# Sidewall recess by line-of-sight neutrals in a deepening trench

A carbon hard mask is etched into a long trench. Ions drive the floor down, while O atoms arriving through the opening eat into the sidewalls. The recess $u$ at depth $z$ below the mask, after etch time $T$, is to first order in the lateral rate

$$u(z,T)=\frac{r_0}{2}\left[1-\frac{z}{\sqrt{z^2+w^2}}\right]\left(T-\frac{z}{V}\right),\qquad 0<z<VT .$$

Here $w$ is the trench width, $V$ the floor speed, and $r_0$ the etch rate of the wall material under the flux that an open, flat surface receives. This page derives the law, finds its limits and locates the crossovers between them.

## Premises

- The opaque mask has zero thickness, and its edges stay fixed a distance $w$ apart.
- O atoms cross the opening with an isotropic distribution and fly without collisions.
- Every O atom that strikes a wall or the floor is lost there, so none is re-emitted.
- The local etch rate is proportional to the local O flux. Ions do not etch the walls.
- $V$ is constant, and each wall element starts with $u=0$ when the floor passes it.
- The recess is small: $u\ll w$ and $u\ll z$.

## Where the two factors come from

**View of the opening.** Let $\theta$ be the elevation of an incoming line of sight above the wall normal, measured in the trench cross-section, and $\psi$ its angle out of that plane. The solid angle element is $\cos\psi\,d\psi\,d\theta$, and the projection onto the wall normal is $\cos\psi\cos\theta$. The opening spans elevations from $\arctan(z/w)$, at the opposite mask edge, to $\pi/2$. An open surface receives $\pi$ times the radiance, so the wall receives the fraction

$$\frac{1}{\pi}\int_{-\pi/2}^{\pi/2}\cos^2\psi\,d\psi\int_{\arctan(z/w)}^{\pi/2}\cos\theta\,d\theta=\frac12\left[1-\frac{z}{\sqrt{z^2+w^2}}\right].$$

**Exposure time.** The floor reaches depth $z$ at time $z/V$. From then on the flux at that depth is constant, because the absorbing floor sends nothing back. Multiplying rate by exposure time gives the law.

## Dimensional analysis

Six quantities ($u,z,w,V,T,r_0$) contain two dimensions, length and time. They form four groups:

$$\frac{u}{w},\qquad \zeta=\frac{z}{w},\qquad H=\frac{VT}{w},\qquad \rho=\frac{r_0}{V}.$$

$H$ is the final aspect ratio. With $S=\sqrt{1+\zeta^2}$ the law becomes

$$\frac{u}{w}=\frac{\rho}{2}\,g(\zeta)\,(H-\zeta),\qquad g(\zeta)=1-\frac{\zeta}{S}.$$

If all lengths and the etch time are multiplied by the same factor at fixed $r_0$ and $V$, the recess is multiplied by that factor too.

The local exponents $\partial\ln u/\partial\ln(\cdot)$ show which parameter matters where. With $\sigma=\zeta/S$:

| Parameter varied, others fixed | Local exponent of $u$ |
|---|---|
| $r_0$ | $1$ |
| $w$ | $\sigma+\sigma^2$ |
| $T$ | $H/(H-\zeta)$ |
| $V$ | $\zeta/(H-\zeta)$ |
| $z$ | $-(\sigma+\sigma^2)-\zeta/(H-\zeta)$ |

The exponents of $r_0$, $w$, $V$ and $z$ add up to 1, as the length dimension of $u$ requires. The time dimension requires the exponent of $T$ to equal the sum of those of $r_0$ and $V$, which it does.

## Depth and width: the view factor

**Shallow or wide, $z\ll w$.** Expansion of $g$ gives

$$g=1-\zeta+\frac{\zeta^3}{2}+\dots,\qquad u\simeq\frac{r_0}{2}\left(1-\frac zw\right)\left(T-\frac zV\right).$$

The wall sees half of the open-surface flux, and the leading correction is linear in $z/w$. This limit is read as $r_0T\ll z\ll w$, since the recess must also stay small compared with the depth.

**Deep or narrow, $z\gg w$.** Expansion in $1/\zeta$ gives

$$g=\frac{1}{2\zeta^2}\left(1-\frac{3}{4\zeta^2}+\dots\right),\qquad u\simeq\frac{r_0w^2}{4z^2}\left(1-\frac{3w^2}{4z^2}\right)\left(T-\frac zV\right).$$

One factor $w/z$ comes from the small angle that the opening subtends. The other comes from the grazing incidence of the atoms on the wall.

**Crossover.** The leading forms $1$ and $1/(2\zeta^2)$ meet at $z=w/\sqrt2$. A second marker is the width exponent $\sigma+\sigma^2$, which rises with depth. It passes 1 where $\zeta S=1$, that is at $\zeta=\sqrt{(\sqrt5-1)/2}$, or 0.786.

For a relative error of 0.1, the shallow form $1-\zeta$ reaches that error at $\zeta=$ 0.507. The deep form $1/(2\zeta^2)$ exceeds $g$ by

$$\frac{1}{2\zeta^2g}-1=\frac12\left(\frac{1}{\zeta^2}+\sqrt{1+\frac1{\zeta^2}}-1\right),$$

which falls steadily with depth and drops to the same error at $\zeta=$ 2.72. Between these two depths, use the full $g$.

## Time and floor speed: the exposure factor

**Just after exposure.** For $T$ slightly above $z/V$, the recess starts from zero and grows linearly in the delay $T-z/V$. The exponents of $T$ and $V$ both diverge there, so a small change of either causes a large relative change of $u$.

**Long after exposure.** For $VT\gg z$,

$$u\simeq\frac{r_0T}{2}\,g(\zeta)\left(1-\frac{z}{VT}\right).$$

The leading term no longer contains $V$.

**Crossover.** At $z/V=T/2$ the wall element has been exposed for half of the etch. Equivalently, the crossover depth is half the final trench depth.

**What is held fixed matters.** At fixed time, a faster floor increases $u$, because each wall element is uncovered earlier. At fixed final depth $D=VT$, the law reads

$$u=\frac{r_0}{V}\,\frac{g(\zeta)}{2}\,(D-z),$$

and a faster floor reduces $u$ as $1/V$, because the whole etch is shorter.

## The intermediate inverse-square zone

For $w\ll z\ll VT$ both limits apply together:

$$u\simeq\frac{r_0Tw^2}{4z^2}\left(1-\frac{z}{VT}-\frac{3w^2}{4z^2}\right).$$

The first correction grows with depth and the second shrinks. Their sum is smallest at

$$z_*=\left(VTw^2\cdot\frac32\right)^{1/3},$$

where it equals $\tfrac32\,z_*/(VT)=(3/2)^{4/3}H^{-2/3}$. Bringing this leading correction down to a value $\epsilon$ takes an aspect ratio $H=\tfrac94\epsilon^{-3/2}$. For $\epsilon=$ 0.1 that is $H=$ 71.2.

## Lateral rate: the first nonlinear correction

The law is linear in $r_0$. The next order comes from the shape of the recessed wall. Put the left wall at $x=-u(z,t)$, with the mask edges at $x=0$ and $x=w$. The elevations of the near and far edges, $\theta_2$ and $\theta_1$, satisfy

$$\tan\theta_2=\frac zu,\qquad \tan\theta_1=\frac{z}{w+u}.$$

Projecting the flux onto the tilted surface and converting normal speed to horizontal speed gives

$$\frac{\partial u}{\partial t}=\frac{r_0}{2}\left[\sin\theta_2-\sin\theta_1+\frac{\partial u}{\partial z}\left(\cos\theta_2-\cos\theta_1\right)\right].$$

For $u\ll z$ the near edge contributes $\sin\theta_2=1-u^2/(2z^2)+\dots$ and $\cos\theta_2=u/z+\dots$. Both changes enter the bracket at second order in $r_0$. The first-order changes come from the far edge:

$$\frac{\partial u}{\partial t}\simeq\frac{r_0}{2}\left[g+\frac{zw\,u}{(z^2+w^2)^{3/2}}-\frac{w}{\sqrt{z^2+w^2}}\frac{\partial u}{\partial z}\right].$$

Inserting the linear law for $u$ on the right and integrating from $t=z/V$ to $T$ multiplies the linear law by $1+C$, with

$$C=\frac{\rho}{2}\left[\frac1S+\frac{(S/2+\zeta)(H-\zeta)}{S^3}\right].$$

$C$ is positive: the recessed wall lies farther from the opposite mask edge and tilts towards the opening, and both effects raise its flux.

**Crossover in $r_0$.** At $z=w$ the correction reaches 1 when

$$\rho=\frac{2}{\dfrac{1}{\sqrt2}+\dfrac{(1+\sqrt2)(H-1)}{4}} .$$

For $H\gg1$ this tends to $r_0T=8w/(1+\sqrt2)$, so the controlling ratio is then $r_0T/w$. Well below the crossover the linear law holds with correction $C$. At and above it the small-recess premise has failed, and the full front equation has to be solved.

**Layer under the mask.** Close to the mask, the linear law predicts a recess equal to the depth at $z\simeq r_0T/2$, for $\rho(1+H)\ll1$. At such depths the near mask edge shadows the wall, so the law applies for $z\gg r_0T/2$.

## Mean recess: the role of aspect ratio

Averaging the linear law over the full wall height gives

$$\bar u=\frac{\rho w}{2}\,\frac{J(H)}{H},\qquad J(H)=\frac{H^2}{2}+H-\frac{H\sqrt{1+H^2}}{2}-\frac{\operatorname{arsinh}H}{2}.$$

The shadowed layer does not alter this at first order. Its height is of order $r_0T$ and no point of the front moves faster than $r_0$, so it changes the removed area at order $(r_0T)^2$.

- **Small $H$:** $\bar u\simeq\dfrac{r_0T}{4}\left(1-\dfrac H3\right)$. The mean recess grows with time.
- **Large $H$:** $\bar u\simeq\dfrac{\rho w}{2}\left[1-\dfrac{1}{H}\left(\dfrac{\ln H+\ln 2}{2}+\dfrac14\right)\right]$. The mean recess saturates, because newly uncovered wall sees little of the opening.

The two leading forms, $r_0T/4$ and $\rho w/2$, meet at $w=VT/2$.

## Numbers for a carbon hard mask trench

Take a model trench of width 40 nm, etched for 100 s. The floor speed of 4 nm/s and the lateral rate $r_0=$ 0.05 nm/s are assumed parameters, so the results belong to the model. The recess is a continuum average along the trench.

The groups are $H=$ 10 and $\rho=$ 0.0125, and the final depth is 400 nm.

| $z$ (nm) | Flux fraction $g/2$ | Exposure (s) | $u$, linear law (nm) | Leading limit form (nm) | $C$ (%) |
|---|---|---|---|---|---|
| 10 | 0.379 | 97.5 | 1.85 | 1.83 (shallow) | 4.86 |
| 40 | 0.146 | 90 | 0.659 | – | 3.84 |
| 100 | 0.0358 | 75 | 0.134 | 0.150 (deep) | 1.16 |
| 300 | 0.00439 | 25 | 0.00548 | 0.00556 (deep) | 0.123 |

The shallow form is $(r_0/2)(1-z/w)(T-z/V)$ and the deep form is $(r_0w^2/4z^2)(T-z/V)$.

How does the recess pass from the shallow to the deep limit along the wall? The linear law is plotted against depth for $w=$ 40 nm, $T=$ 100 s, $V=$ 4 nm/s and $r_0=$ 0.05 nm/s, together with the deep form and the leading shallow form $(r_0/2)(T-z/V)$, which omits the factor $1-z/w$. The law stays below both forms, falls short of the lower one most clearly where they meet, at $z=w/\sqrt2=$ 28.3 nm, and approaches the deep form further down.

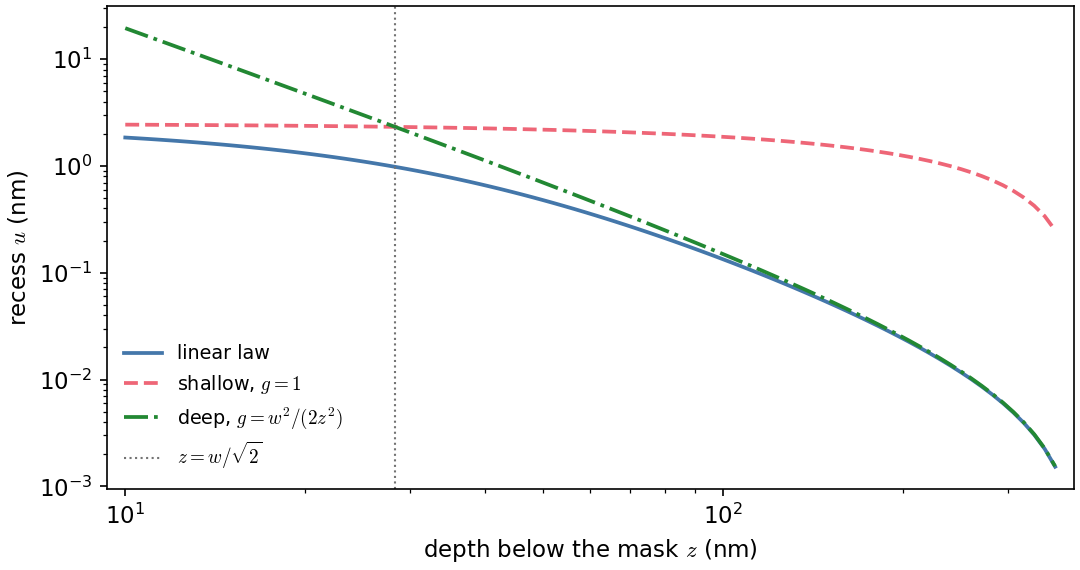

The crossovers, from top to bottom of the trench, are:

- **Mask-edge shadowing:** $r_0T/2=$ 2.50 nm, less than a third of the smallest depth in the table.
- **View factor:** $w/\sqrt2=$ 28.3 nm.
- **Best point of the inverse-square zone:** $z_*=$ 98.6 nm, where the leading correction is still 0.370. At this aspect ratio the zone is a passage between two regimes and has no clean power law.
- **Exposure factor:** $VT/2=$ 200 nm.

The nonlinear crossover at $z=w$ lies at $r_0=$ 1.30 nm/s, above the assumed lateral rate. The mean recess is 0.206 nm, against a saturation value $\rho w/2$ of 0.250 nm.